Dear colleague,

The lowest energy of a system of electrons and nuclei can be enclosed between two numbers that are both computed from a single electronic state:

$$E_{\rm BO}\le E_{\rm exact}\le E_{\rm ad}. \tag{1}$$

Here $E_{\rm exact}$ denotes the lowest energy of the full Hamiltonian. $E_{\rm BO}$ is the lowest level of the nuclei moving on the clamped-nuclei (Born–Oppenheimer) surface. $E_{\rm ad}$, the adiabatic energy, is their lowest level on that surface raised by the diagonal Born–Oppenheimer correction (DBOC). All three are total energies and include the zero-point motion of the nuclei. I shall prove both inequalities for you, bound the width of the interval, and then evaluate all three energies for two coupled oscillators.

## Premises and conventions

Let $r$ stand for all electronic coordinates and $R=(R_1,\dots,R_n)$ for the Cartesian nuclear coordinates, each running over the whole real line. The mass belonging to $R_a$ is $M_a>0$, and $\partial_a$ means $\partial/\partial R_a$. The nuclei are treated as distinguishable. Angle brackets denote integration over $r$ at fixed $R$, with a sum over electron spins where there are any, so that $\langle f|g\rangle$ is still a function of $R$.

**P1. The Hamiltonian.** It is non-relativistic, contains no magnetic field, and is bounded below:

$$H=T_n+H_e(R),\qquad T_n=-\sum_a\frac{\hbar^2}{2M_a}\partial_a^2,\qquad H_e(R)=T_e+V(r,R). \tag{2}$$

$T_e$ is the electronic kinetic energy. The real potential $V$ contains every interaction, including that between the nuclei. Thus $H_e(R)$ contains neither a nuclear mass nor a derivative with respect to $R$.

**P2. The lowest electronic state.** At every $R$, the bottom of the spectrum of $H_e(R)$ is an eigenvalue $\varepsilon(R)$ with a normalised eigenfunction $\phi(r;R)$:

$$H_e(R)\,\phi=\varepsilon(R)\,\phi,\qquad \langle\phi|\phi\rangle=1. \tag{3}$$

The function $\varepsilon(R)$ is the clamped-nuclei surface. The Pauli principle is imposed in the same way on $\phi$ and on the $r$ dependence of every total wave function.

**P3. Isolation.** The eigenvalue $\varepsilon(R)$ is non-degenerate and is separated from the rest of the electronic spectrum by a gap $\Delta(R)>0$. The function $\phi$ can be chosen, and is chosen, real, single-valued and smooth in $R$, with $\langle\partial_a\phi|\partial_a\phi\rangle$ finite.

**P4. Admissible functions.** We admit wave functions for which the integrals below converge absolutely and for which integration by parts leaves no boundary terms. The operator $T_n+\varepsilon$ is bounded below.

The tool for both bounds is the Rayleigh–Ritz principle. For a self-adjoint operator that is bounded below, the expectation value in any admissible function is at least the bottom of the spectrum times the squared norm of that function. The bottom of the spectrum is the infimum of the expectation values in normalised functions. This infimum is what I mean by "lowest energy", and it is the ground-state eigenvalue whenever a normalisable ground state exists.

After one integration by parts in each $R_a$, the expectation value of $H$ in a function $\Psi(r,R)$ is

$$\mathcal E[\Psi]=\int dR\left[\sum_a\frac{\hbar^2}{2M_a}\langle\partial_a\Psi|\partial_a\Psi\rangle+\langle\Psi|H_e|\Psi\rangle\right]. \tag{4}$$

For a nuclear function $\chi(R)$ on a surface $U(R)$, the expectation value of $T_n+U$ is likewise

$$\mathcal F_U[\chi]=\int dR\left[\sum_a\frac{\hbar^2}{2M_a}|\partial_a\chi|^2+U(R)\,|\chi|^2\right]. \tag{5}$$

The three energies in (1) are defined as infima over normalised functions:

$$E_{\rm exact}=\inf\mathcal E[\Psi],\qquad E_{\rm BO}=\inf\mathcal F_\varepsilon[\chi],\qquad E_{\rm ad}=\inf\mathcal F_{\varepsilon+W}[\chi]. \tag{6}$$

The same masses $M_a$ enter all three, and $W$ is the DBOC,

$$W(R)=\sum_a\frac{\hbar^2}{2M_a}\langle\partial_a\phi|\partial_a\phi\rangle . \tag{7}$$

As a sum of squared norms with positive coefficients, $W$ is non-negative.

## The lower bound

Take any admissible, normalised $\Psi(r,R)$, with no assumption that it factorises. We apply the Rayleigh–Ritz principle to it twice, first in $r$ and then in $R$.

**Step 1: hold the nuclei fixed.** At fixed $R$, $\Psi$ is an electronic trial function with squared norm $\langle\Psi|\Psi\rangle$. By P2 the bottom of the spectrum of $H_e(R)$ is $\varepsilon(R)$, so

$$\langle\Psi|H_e|\Psi\rangle\ge\varepsilon(R)\,\langle\Psi|\Psi\rangle . \tag{8}$$

**Step 2: exchange the integrations.** Insert (8) into (4), leaving the nuclear kinetic energy as it stands. By P4 and Fubini's theorem the integral over $R$ may be done first:

$$\mathcal E[\Psi]\ge\int dr\int dR\left[\sum_a\frac{\hbar^2}{2M_a}|\partial_a\Psi|^2+\varepsilon(R)\,|\Psi|^2\right]=\int dr\;\mathcal F_\varepsilon[\Psi(r,\cdot)]. \tag{9}$$

The symbol $\Psi(r,\cdot)$ means $\Psi$ regarded as a function of $R$ at fixed $r$.

**Step 3: hold the electrons fixed.** At fixed $r$, this function is a nuclear trial function for $T_n+\varepsilon$, whose lowest energy is $E_{\rm BO}$. Hence

$$\mathcal F_\varepsilon[\Psi(r,\cdot)]\ge E_{\rm BO}\int dR\,|\Psi(r,R)|^2 . \tag{10}$$

The number $E_{\rm BO}$ does not depend on $r$. Integrating (10) over $r$ and using the normalisation of $\Psi$ therefore gives $\mathcal E[\Psi]\ge E_{\rm BO}$. This holds for every admissible normalised $\Psi$, so it holds for the infimum:

$$E_{\rm exact}\ge E_{\rm BO}. \tag{11}$$

This is the Brattsev–Epstein inequality. Its proof used P1, P2 and P4, so it needs neither the gap nor the smoothness of $\phi$.

## The upper bound

**Step 4: choose a product.** Take the trial function $\Psi=\phi(r;R)\,\chi(R)$ with $\chi$ normalised. By P3 it is single-valued and differentiable in $R$. Since $\langle\phi|\phi\rangle=1$ at every $R$, it is normalised, and (3) gives

$$\langle\Psi|H_e|\Psi\rangle=\varepsilon(R)\,|\chi|^2 . \tag{12}$$

**Step 5: evaluate the nuclear kinetic energy.** The product rule gives $\partial_a\Psi=\phi\,\partial_a\chi+\chi\,\partial_a\phi$. Taking the squared modulus and integrating over $r$, with $\phi$ real, we obtain

$$\langle\partial_a\Psi|\partial_a\Psi\rangle=|\partial_a\chi|^2+2\,{\rm Re}(\chi^*\partial_a\chi)\,\langle\phi|\partial_a\phi\rangle+|\chi|^2\langle\partial_a\phi|\partial_a\phi\rangle . \tag{13}$$

The middle term vanishes, because differentiating the normalisation of a real $\phi$ gives

$$0=\partial_a\langle\phi|\phi\rangle=2\langle\phi|\partial_a\phi\rangle . \tag{14}$$

Multiplied by $\hbar^2/2M_a$ and summed over $a$, the last term of (13) becomes $W|\chi|^2$. The DBOC is thus the nuclear kinetic energy that arises from the change of $\phi$ with $R$. Inserting (12) and (13) into (4) yields

$$\mathcal E[\phi\chi]=\mathcal F_\varepsilon[\chi]+\int dR\;W|\chi|^2=\mathcal F_{\varepsilon+W}[\chi]. \tag{15}$$

No term has been dropped: the right side is the expectation value of the full $H$ in the product function.

**Step 6: optimise the nuclear factor.** The Rayleigh–Ritz principle for $H$ gives $E_{\rm exact}\le\mathcal E[\phi\chi]$ for every normalised $\chi$. Taking the infimum over $\chi$ in (15) gives

$$E_{\rm exact}\le E_{\rm ad}. \tag{16}$$

Where the infimum is attained, the minimising function is the ground state of the adiabatic nuclear equation $(T_n+\varepsilon+W)\chi=E_{\rm ad}\chi$. Together, (11) and (16) prove (1) under P1–P4.

The lower bound is strict if $H$ has a normalisable ground state and $W>0$ everywhere. Suppose, to the contrary, that $E_{\rm exact}=E_{\rm BO}$. The ground state must then make (8) an equality at almost every $R$, and since $\varepsilon$ is non-degenerate it must have the form $\phi\chi$. But (15) then gives $E_{\rm exact}\ge E_{\rm BO}+\int dR\,W|\chi|^2>E_{\rm BO}$, a contradiction.

## The width of the interval

Define the adiabatic correction $\delta_{\rm ad}=E_{\rm ad}-E_{\rm BO}$ and the non-adiabatic correction $\delta_{\rm na}=E_{\rm exact}-E_{\rm ad}$. Subtracting $E_{\rm ad}$ throughout (1) gives

$$-\delta_{\rm ad}\le\delta_{\rm na}\le0 . \tag{17}$$

The non-adiabatic correction therefore cannot raise the lowest energy, and it cannot remove more than the adiabatic correction added.

Suppose that $T_n+\varepsilon$ has a normalised ground state $\chi_{\rm BO}$. Using it as a trial function on the surface $\varepsilon+W$ gives $E_{\rm ad}\le\mathcal F_{\varepsilon+W}[\chi_{\rm BO}]$, that is,

$$0\le\delta_{\rm ad}\le\int dR\;W|\chi_{\rm BO}|^2 . \tag{18}$$

One average of the DBOC thus gives you an upper limit on the error of either $E_{\rm BO}$ or $E_{\rm ad}$.

The gap in turn limits $W$, provided that $(\partial_aV)\phi$ is square-integrable in $r$. Differentiating (3) with respect to $R_a$ gives

$$(H_e-\varepsilon)\,\partial_a\phi=-(\partial_aV-\partial_a\varepsilon)\,\phi . \tag{19}$$

Projection on $\phi$ annihilates the left side and yields the Hellmann–Feynman relation $\partial_a\varepsilon=\langle\phi|\partial_aV|\phi\rangle$. The squared norm of the right side of (19) is therefore $\sigma_a^2$, the variance of $\partial_aV$ in the state $\phi$. By (14), $\partial_a\phi$ is orthogonal to $\phi$, and on such functions the spectrum of $H_e-\varepsilon$ starts at $\Delta$. The squared norm of the left side is then at least $\Delta^2\langle\partial_a\phi|\partial_a\phi\rangle$, and (7) gives

$$W(R)\le\sum_a\frac{\hbar^2\,\sigma_a^2(R)}{2M_a\,\Delta^2(R)} . \tag{20}$$

If the quantity you want is a difference between the lowest energies of two systems A and B, each satisfying P1–P4, you must combine opposite ends of the two intervals:

$$E_{\rm BO}^{A}-E_{\rm ad}^{B}\le E_{\rm exact}^{A}-E_{\rm exact}^{B}\le E_{\rm ad}^{A}-E_{\rm BO}^{B}. \tag{21}$$

## Two bilinearly coupled oscillators

Let a light particle of mass $m$ and coordinate $x$ play the electron, and a heavy particle of mass $M$ and coordinate $X$ the nucleus. In this model I assume that both have the same spring constant $k$ and that they are coupled with a dimensionless strength $0<\lambda<1$:

$$H=-\frac{\hbar^2}{2M}\frac{\partial^2}{\partial X^2}-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2}+\frac k2\left(x^2+X^2\right)-\lambda kxX . \tag{22}$$

The abbreviations are $\omega=\sqrt{k/m}$, $\eta=\sqrt{m/M}$ and $s=\sqrt{1-\lambda^2}$.

**The Born–Oppenheimer energy.** Completing the square turns the potential into

$$V=\frac k2(x-\lambda X)^2+\frac k2s^2X^2 ,$$

which is non-negative, so $H$ is bounded below. At fixed $X$ the light particle is an oscillator of angular frequency $\omega$ centred at $\lambda X$. Its ground state and the resulting surface are

$$\phi=\left(\frac{m\omega}{\pi\hbar}\right)^{1/4}\exp\left[-\frac{m\omega}{2\hbar}(x-\lambda X)^2\right],\qquad \varepsilon(X)=\frac{\hbar\omega}2+\frac k2s^2X^2 . \tag{23}$$

This state is real, smooth and non-degenerate, with the gap $\Delta=\hbar\omega$, so P2 and P3 hold. On the surface $\varepsilon$ the heavy particle oscillates with angular frequency $\Omega=s\sqrt{k/M}=\omega\eta s$, and therefore

$$E_{\rm BO}=\frac{\hbar\omega}2+\frac{\hbar\Omega}2=\frac{\hbar\omega}2\,(1+\eta s). \tag{24}$$

**The adiabatic energy.** From (23), $\partial_X\phi=(\lambda m\omega/\hbar)(x-\lambda X)\,\phi$. The mean of $(x-\lambda X)^2$ in the state $\phi$ is $\hbar/2m\omega$, so $\langle\partial_X\phi|\partial_X\phi\rangle=\lambda^2m\omega/2\hbar$ and

$$W=\frac{\hbar^2}{2M}\,\frac{\lambda^2m\omega}{2\hbar}=\frac{\hbar\omega}4\lambda^2\eta^2 . \tag{25}$$

Because $W$ does not depend on $X$, it raises every nuclear level by the same amount:

$$E_{\rm ad}=E_{\rm BO}+W=\frac{\hbar\omega}2\left(1+\eta s+\frac{\lambda^2\eta^2}2\right). \tag{26}$$

The upper limit in (18) is reached here. So is the one in (20), since $\partial_XV=kX-\lambda kx$ has the variance $\sigma^2=\lambda^2k^2\hbar/2m\omega$, and $\hbar^2\sigma^2/2M\Delta^2$ then equals (25).

**The energy without separation.** In the mass-weighted coordinates $\sqrt m\,x$ and $\sqrt M\,X$ both masses become unity, and the matrix of second derivatives of the potential is

$$K=\omega^2\begin{pmatrix}1&-\lambda\eta\\-\lambda\eta&\eta^2\end{pmatrix}. \tag{27}$$

A rotation diagonalises $K$ and leaves the form of the kinetic energy unchanged. Hence $H$ is the sum of two independent oscillators, whose squared frequencies are the eigenvalues of $K$:

$$\Omega_\pm^2=\frac{\omega^2}2\left[1+\eta^2\pm\sqrt{(1-\eta^2)^2+4\lambda^2\eta^2}\right]. \tag{28}$$

The trace and determinant of $K$ give $\Omega_+^2+\Omega_-^2=\omega^2(1+\eta^2)$ and $\Omega_+\Omega_-=\omega^2\eta s=\omega\Omega$. It follows that $(\Omega_++\Omega_-)^2=\omega^2(1+\eta^2+2\eta s)$. With $s^2+\lambda^2=1$, the sum of the two zero-point energies becomes

$$E_{\rm exact}=\frac\hbar2(\Omega_++\Omega_-)=\frac{\hbar\omega}2\sqrt{(1+\eta s)^2+\lambda^2\eta^2}. \tag{29}$$

**The two inequalities.** Square (24), (26) and (29), and use $2E_{\rm BO}=\hbar\omega+\hbar\Omega$:

$$E_{\rm exact}^2-E_{\rm BO}^2=\hbar\omega\,W,\qquad E_{\rm ad}^2-E_{\rm exact}^2=W\,(\hbar\Omega+W). \tag{30}$$

Both right sides are positive, as are the three energies. You can thus read off (1), with strict inequalities, for every mass ratio and every $0<\lambda<1$. Dividing the second relation by $E_{\rm ad}+E_{\rm exact}$, which tends to $\hbar\omega$ as $\eta\to0$, gives

$$\delta_{\rm na}=-\frac{W(\hbar\Omega+W)}{E_{\rm ad}+E_{\rm exact}}=-\frac{\hbar\omega}4\lambda^2s\,\eta^3+O(\eta^4). \tag{31}$$

In units of $\hbar\omega$, the adiabatic correction of the model is of order $m/M$ and the non-adiabatic correction is of order $(m/M)^{3/2}$. The ratio $|\delta_{\rm na}|/\delta_{\rm ad}$ is $\eta s$ to leading order.

**Intervals and excited levels.** The determinant of $K-\omega^2\mathbb 1$ is $-\lambda^2\eta^2\omega^4<0$, so $\omega^2$ lies between the two eigenvalues of $K$. Hence $\Omega_+>\omega$ and $\Omega_-=\omega\Omega/\Omega_+<\Omega$. The Born–Oppenheimer and adiabatic treatments both give the vibrational interval $\hbar\Omega$, and the interval $\hbar\Omega_-$ of the full Hamiltonian lies below it. The ordering (1) therefore does not carry over to transition energies.

Now put $v$ quanta into the slow mode and none into the fast one. The levels are $E_{\rm exact}(v)=E_{\rm exact}+v\hbar\Omega_-$ and $E_{\rm BO}(v)=E_{\rm BO}+v\hbar\Omega$. With $\Omega_--\Omega=-\Omega\,(\Omega_+-\omega)/\Omega_+$, their difference is

$$E_{\rm exact}(v)-E_{\rm BO}(v)=\frac\hbar2(\Omega_+-\omega)\left[1-(2v+1)\frac{\Omega}{\Omega_+}\right]. \tag{32}$$

It is negative when $(2v+1)\,\Omega>\Omega_+$, so the restriction of the lower bound to the lowest energy cannot be dropped.

## Numerical illustration

Take the mass ratio $m/M$ = 1/1836. As assumed parameters of the model, take $\hbar\omega$ = 10 eV and $\lambda$ = 0.6. Then $\eta$ = 0.02334 and $s$ = 0.800. The vibrational quantum on the clamped-nuclei surface is $\hbar\Omega$ = 186.704 meV, and the DBOC is $W$ = 0.4902 meV. Equations (24), (29) and (26) give the following energies.

| Energy | Value (eV) | Height above $E_{\rm BO}$ (meV) |
|---|---|---|
| $E_{\rm BO}$, lower bound | 5.0933520 | 0 |
| $E_{\rm exact}$ | 5.0938332 | 0.4812 |
| $E_{\rm ad}$, upper bound | 5.0938422 | 0.4902 |

The non-adiabatic correction is $\delta_{\rm na}$ = −0.00901 meV. It takes back 1.84 % of the adiabatic correction, against the leading-order value $\eta s$ = 1.87 %.

The vibrational interval of the full Hamiltonian is $\hbar\Omega_-$ = 186.686 meV, smaller than $\hbar\Omega$ by 0.0183 meV. By (32), the first level to fall below its Born–Oppenheimer counterpart is $v$ = 27, which lies 0.0131 meV below it and is still beneath the first excitation of the fast mode. The ground state of the model lies inside the interval (1), 0.481 meV above the Born–Oppenheimer bound and 0.00901 meV below the adiabatic bound.

The plot below shows the width $\delta_{\rm ad}$ of the interval and the distances of $E_{\rm exact}$ from its two ends as functions of $M/m$, with $\hbar\omega$ = 10 eV and $\lambda$ = 0.6 held fixed. For equal masses the exact energy lies near the middle of the interval. As the heavy mass grows, the width falls as $m/M$, while the distance $|\delta_{\rm na}|$ from the upper bound approaches the leading term of (31) and falls as $(m/M)^{3/2}$, so the adiabatic energy becomes much the closer of the two bounds.

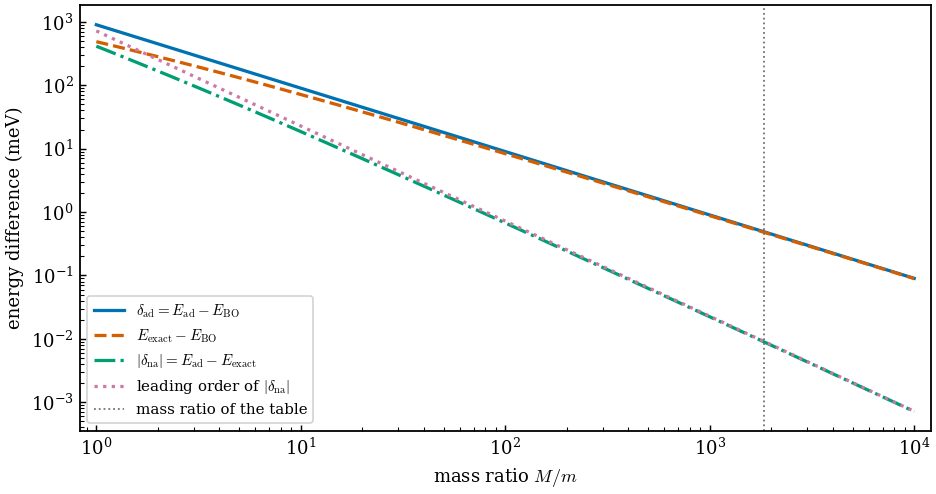

Yours sincerely,

A colleague in theory